Axial diffusion in the one-dimensional closure for a slit reactor with one reactive wall

1. Result and premises

Model of TEOS oxide growth: dilute precursor, lost by a first-order reaction at one wall.

- Channel: height H, reactive wall at y = 0, inert wall at y = H, flow along x.
- Flow: developed and parabolic, u = 6U η(1 − η), with η = y/H and mean speed U.
- Constant temperature, density, diffusivity D and surface rate constant k. No gas-phase reaction.
- Mixing-cup concentration: c_m = ∫u c dy / (U H).
- Numbers: ε = kH/D (wall reaction against cross-stream diffusion) and Pe = UH/D.

Without axial diffusion, to first correction in ε:

U H dc_m/dx = −k_eff c_m, k_eff = k/(1 + 13ε/35).

Assumption examined: the term D ∂²c/∂x² is dropped.

2. Where the assumption enters

Full balance:

u ∂c/∂x = D(∂²c/∂y² + ∂²c/∂x²)
D ∂c/∂y = k c at y = 0; ∂c/∂y = 0 at y = H.

Integrate over the height. With c̄ the plain height average and J = k c(x,0) the wall flux:

U H dc_m/dx − D H d²c̄/dx² = −J.

Dropping the second term makes J the sole cause of the fall in convective flux. One constant then does two jobs:

- surface constant k_s = J/c_m, which gives the deposition flux;
- decay constant k_ax = U H λ, for c_m ∝ exp(−λx).

Without axial diffusion k_s = k_ax = k_eff. With it, they separate.

3. First correction

Take a long channel, in the region where the slowest downstream-decaying mode alone remains:

c = φ(η) exp(−λx), ℓ = λH, w(η) = 6η(1 − η).

The balance becomes

φ″ + (ℓ Pe w + ℓ²)φ = 0, φ′(0) = ε φ(0), φ′(1) = 0.

The term ℓ² is the axial diffusion. Expand for small ε at fixed Pe, with φ(0) = 1.

Step 1: leading decay.
Integrate the mode equation over η, writing ⟨ ⟩ for the integral from 0 to 1:

ℓ Pe ⟨wφ⟩ + ℓ²⟨φ⟩ = ε.

At lowest order φ = 1 and ⟨w⟩ = 1, so ℓ = ε/Pe + O(ε²).

Step 2: cross-stream profile.
Put φ = 1 + ε f + O(ε²). Since ℓ² is of order ε², it does not enter f:

f″ = −w, f(0) = 0, f′(0) = 1
f = η − η³ + η⁴/2.

Check at the inert wall: f′(1) = 1 − 3 + 2 = 0.

Step 3: mixing-cup average.

⟨w f⟩ = 6(1/12 − 1/30 + 1/84) = 13/35.

Hence k_s = k φ(0)/⟨wφ⟩ = k/(1 + 13ε/35) to first correction. Axial diffusion leaves the surface constant unchanged at this order.

Step 4: corrected decay.
Insert the profile in the integrated balance and keep terms through ε²:

ℓ Pe (1 + 13ε/35) + ε²/Pe² = ε
ℓ Pe = ε[1 − (13/35 + 1/Pe²)ε].

Because k_ax = U H λ = (D/H) ℓ Pe, to the same order

k_ax = k/[1 + (13/35 + 1/Pe²) kH/D].

The new term in the denominator is

ε/Pe² = kD/(U²H).

Sign: in a decaying profile, diffusion carries precursor downstream alongside the flow. The wall loss is then drawn from a larger total flux, and the fractional decay per length is smaller.

4. Size in the slit reactor

Model conditions: H = 10 mm, U = 0.5 m/s. Assumed parameters: D = 100 cm²/s, k = 10 mm/s.

ε = 0.0100, Pe = 0.500.

Terms added to 1 in the denominator:

- cross-stream diffusion, 13ε/35: 0.371 %
- axial diffusion, ε/Pe²: 4.00 %

In this model the dropped term exceeds the retained correction. The ratios are:

- k_eff/k without axial diffusion: 0.9963
- k_ax/k with its first correction: 0.9581
- k_ax/k from a numerical solution of the full mode equation: 0.9595

The numerical solution uses the weak form of the mode equation with polynomials in η up to degree 5. Including axial diffusion through the first-correction formula lowers the decay constant by 3.83 %.

Effect on film uniformity: within the single mode, the growth rate is proportional to exp(−λx). Over a length of 300 mm, the downstream-to-upstream growth-rate ratio is

- 0.5500 without axial diffusion;
- 0.5628 with the first correction.

The simpler closure therefore predicts a steeper thickness profile than the corrected one.

5. Dependence on speed and pressure

Hold H, D and k fixed and change U:

U (m/s) | Pe | 13ε/35 (%) | ε/Pe² (%)
0.5 | 0.500 | 0.371 | 4
1 | 1 | 0.371 | 1
2 | 2 | 0.371 | 0.250

The cross-stream term does not depend on U; the axial term falls as 1/U². They are equal at

Pe = √(35/13) = 1.64, here U = 1.64 m/s.

Below this speed the axial term is the larger of the two.

At low speed the first correction overstates the fall of the decay constant. The curves show k_ax/k against U from the first-correction formula and from the numerical solution of the full mode equation, together with k_eff/k without axial diffusion, for H = 10 mm, D = 100 cm²/s and k = 10 mm/s. As U rises, the first two draw together and approach the value without axial diffusion; the vertical line marks the speed at which the two correction terms are equal.

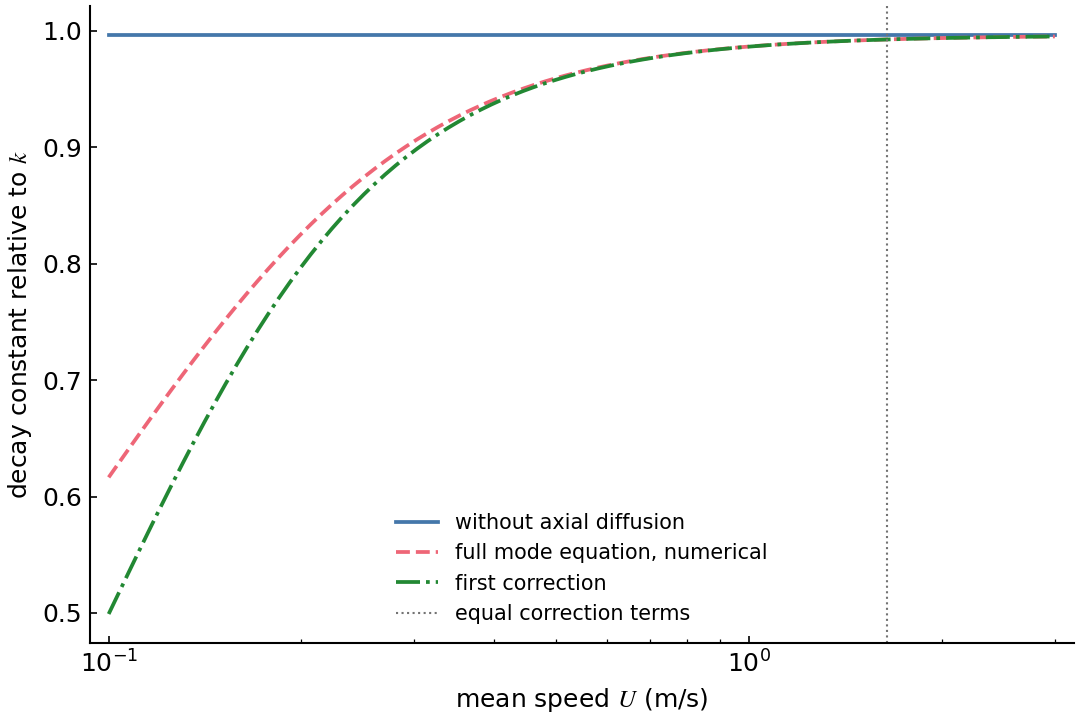

Now change the pressure p at fixed temperature, molar flow, channel size and k. For an ideal gas U ∝ 1/p; take D ∝ 1/p as well. Then Pe stays fixed and ε ∝ p. Both corrections fall in proportion to p, but their ratio does not change. Lower pressure thus reduces the axial correction without making it smaller relative to the cross-stream one.

6. Use in a reactor model

For the decay of c_m along the channel, use k_ax. For the local deposition flux, use J = k_s c_m. Using k_ax for both would count the axial diffusive flux as a reduction of the surface reaction.

The two constants are linked, to first correction, by

k_ax = k_s − k²D/(U²H).

This form holds under the premises of section 1, for small kH/D at fixed Pe, in the single-mode region of a long channel.